Two silicon faces in one furnace: the thickness ratio tends to one, the thickness difference tends to a constant

Two bare silicon wafers with different surface orientations oxidise side by side. Their oxides grow by the linear-parabolic law with the same parabolic constant B but different lengths A, because the interface reaction has a different rate constant k on each face. The derivation below gives the ratio and the difference of the two thicknesses at every time, and from these the limits at short and long times.

1. Premises and conventions

The oxide is a flat layer of thickness x, and the wafer is bare at the start: x = 0 at t = 0. The temperature and the gas pressure are constant. The oxidant is molecular O₂, which dissolves in the oxide without dissociating. Fluxes are counted positive from the gas towards the silicon.

The symbols are:

C_eq: O₂ concentration in oxide that is in equilibrium with the bulk gas
C_s: O₂ concentration in the oxide at its outer surface
C_i: O₂ concentration in the oxide at the silicon interface
D: diffusion coefficient of O₂ in the oxide
h: gas transfer coefficient, referred to concentrations in the oxide
k: rate constant of the interface reaction
N: number of O₂ molecules consumed per unit volume of oxide formed

Three linear laws describe the path of the oxidant. Transfer from the gas is proportional to the drop in partial pressure, and Henry's law turns that drop into a concentration drop. Diffusion follows Fick's law with constant D. The interface reaction is of first order. Storage of O₂ in the oxide is neglected, so that one flux F passes through all three stages:

F = h(C_eq − C_s)
F = D(C_s − C_i)/x
F = k C_i

The two faces share D, C_eq, N and h. They differ in k, and face 1 is the one with the larger value: k₁ > k₂ > 0.

2. The growth law

Solve each flux law for its concentration drop:

C_eq − C_s = F/h
C_s − C_i = F x/D
C_i = F/k

Adding the three lines removes C_s and C_i:

C_eq = F (1/k + 1/h + x/D)

The bracket is a sum of resistances in series. Growth of the oxide by dx consumes N dx molecules per unit area, hence N dx/dt = F, and

N (dx/dt)(1/k + 1/h + x/D) = C_eq

Multiply by 2D/N and define

A = 2D(1/k + 1/h)
B = 2D C_eq/N

The growth equation becomes

(2x + A) dx/dt = B

Integration from x = 0 at t = 0 gives

x² + A x = B t

B does not contain k, so both faces have the same B. A falls as k rises, so k₁ > k₂ implies A₁ < A₂.

3. Thickness as a function of time

Define two lengths:

L = √(B t)
S = √(A² + 4L²)

The quadratic equation has one positive root for t > 0:

x = (S − A)/2

Since S² − A² = 4L², multiplying numerator and denominator by S + A gives a second form:

x = 2L²/(S + A) = 2B t/(S + A)

The first form suits differences, and the second suits ratios. The first also shows that 2x + A = S, so the growth rate is

dx/dt = B/S

4. The ratio of the thicknesses

Write S₁ and S₂ for the values of S on the two faces at the same time t. The factor 2B t cancels from the ratio:

x₁/x₂ = (S₂ + A₂)/(S₁ + A₁)

Short times. As t → 0, S tends to A on each face. Each thickness divided by t tends to B/A, and

x₁/x₂ → A₂/A₁ = (B/A₁)/(B/A₂)

The thicknesses therefore start in the ratio of the linear rate constants B/A. In terms of the reaction constants, this starting ratio is (1/k₂ + 1/h)/(1/k₁ + 1/h). It becomes k₁/k₂ in the limit h → ∞.

Long times. Divide the numerator and the denominator of the ratio by 2L. As t → ∞, S/(2L) tends to 1 and A/(2L) tends to 0 on each face. Hence

x₁/x₂ → 1

Between the limits. The logarithmic slope of one thickness is

d ln x/d ln t = (t/x)(B/S)

Insert B t = x(x + A), and then x + A = (S + A)/2:

d ln x/d ln t = (x + A)/S = ½(1 + A/S)

Subtracting the slopes of the two faces gives

d ln(x₁/x₂)/d ln t = ½(A₁/S₁ − A₂/S₂)

For t > 0, A/S = 1/√(1 + 4B t/A²) increases with A. Because A₁ < A₂, the right-hand side is negative. The ratio falls steadily from A₂/A₁ to 1.

5. The difference of the thicknesses

Let Δ = x₁ − x₂. The first form of the solution gives

Δ = (A₂ − A₁)/2 − (S₂ − S₁)/2

The term 4L² is the same for both faces, so S₂² − S₁² = A₂² − A₁². Factorise both sides and divide by S₁ + S₂:

S₂ − S₁ = (A₂ − A₁)(A₁ + A₂)/(S₁ + S₂)

Substitution yields

Δ = ½(A₂ − A₁) [1 − (A₁ + A₂)/(S₁ + S₂)]

At t = 0 the sum S₁ + S₂ equals A₁ + A₂, and the square bracket is zero. As time passes, S₁ + S₂ increases without bound, and the bracket rises steadily towards 1. Thus Δ is positive for every t > 0, increases throughout, and has the limit

Δ∞ = (A₂ − A₁)/2

Face 1, with the smaller A, carries the thicker oxide.

Inserting the definition of A gives

Δ∞ = D(1/k₂ − 1/k₁)

The gas transfer coefficient has cancelled. The limiting difference is the thickness of oxide whose diffusion resistance Δ∞/D equals the difference between the two reaction resistances.

6. Why both limits hold together

The ratio and the difference are linked by

x₁/x₂ − 1 = Δ/x₂

At long times the numerator tends to Δ∞ while the denominator grows without bound. The ratio therefore tends to 1 although the difference does not vanish.

The approach to each limit follows from the same formulas. The part of the difference still missing is

Δ∞ − Δ = (A₂² − A₁²)/[2(S₁ + S₂)]

As t → ∞, (S₁ + S₂)/(4L) tends to 1 and x₂/L tends to 1. The leading terms are therefore

Δ∞ − Δ ≈ (A₂² − A₁²)/(8√(B t))
x₁/x₂ − 1 ≈ (A₂ − A₁)/(2√(B t))

In this limit, a fourfold increase in time halves both quantities.

7. Time to reach a chosen fraction of the limiting difference

Let f = Δ/Δ∞ with 0 < f < 1, and let g = 1 − f. The formula for Δ gives

S₁ + S₂ = (A₁ + A₂)/g

The relation for S₂ − S₁ then gives

S₂ − S₁ = (A₂ − A₁) g

Half the difference of these two equations is S₁:

S₁ = ½[(A₁ + A₂)/g − (A₂ − A₁) g]

Write A₁ as ½[(A₁ + A₂) − (A₂ − A₁)] and insert both expressions into 4B t = S₁² − A₁². The cross terms cancel, and the result is

t_f = (1 − g²)[(A₁ + A₂)²/g² − (A₂ − A₁)²]/(16B)

8. Equal thickness instead of equal time

Suppose that both faces must reach the same thickness X. The growth law gives t = (X² + A X)/B for each face, so face 2 needs the extra time

t₂ − t₁ = (A₂ − A₁)X/B

This time lag does not saturate: it grows in proportion to X. Multiplied by the growth rate of face 2 at thickness X, which is B/(2X + A₂), it becomes (A₂ − A₁)X/(2X + A₂). That product tends to (A₂ − A₁)/2 as X → ∞. The falling growth rate turns an unbounded lag in time into a bounded difference in thickness.

9. Numerical illustration: (111) and (100) silicon in dry O₂ at 900 °C

Consider a model of this oxidation in which the premises of section 1 hold from the bare surface onwards. The reaction Si + O₂ → SiO₂ consumes one O₂ molecule per SiO₂ formula unit, so N is the number density of these units. Face 1 is (111) and face 2 is (100). All material parameters are assumed values for the stated temperature:

D = 2.5 × 10⁻⁹ cm²/s
C_eq = 5 × 10¹⁶ cm⁻³
N = 2.2 × 10²² cm⁻³
h = 1 cm/s
k₁ = 2 × 10⁻⁴ cm/s
k₂ = 1.2 × 10⁻⁴ cm/s

The definitions in section 2 give

B = 1.14 nm²/s
A₁ = 250 nm
A₂ = 417 nm

The starting ratio is A₂/A₁ = 1.67, and the limiting difference is Δ∞ = 83.3 nm. The solution of section 3 gives these thicknesses:

Time (hours) | x₁ (nm) | x₂ (nm) | x₁ − x₂ (nm) | x₁/x₂
0.1 | 1.63 | 0.979 | 0.646 | 1.660
1 | 15.4 | 9.60 | 5.81 | 1.606
10 | 113 | 82.0 | 30.7 | 1.375
100 | 527 | 464 | 62.4 | 1.134
1000 | 1900 | 1820 | 76.5 | 1.042

Down the table the difference rises towards Δ∞ while the ratio falls towards 1. Half of Δ∞ is reached when f = g = 1/2, which section 7 places at t = 20.1 hours.

Time runs along the logarithmic axis of the figure, which shows the ratio x₁/x₂ and the fraction Δ/Δ∞ for fixed B = 1.14 nm²/s, A₁ = 250 nm and A₂ = 417 nm. The ratio falls towards 1 from above while the fraction rises towards 1 from below, so the thicknesses become relatively equal as their difference approaches its full limiting value.

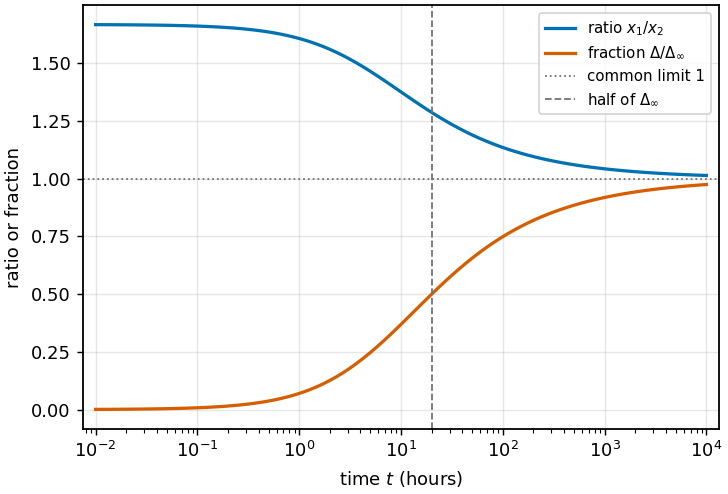

For a common target of X = 100 nm, section 8 gives a lag of 4.07 hours for the (100) wafer. These results belong to the model with its assumed parameters.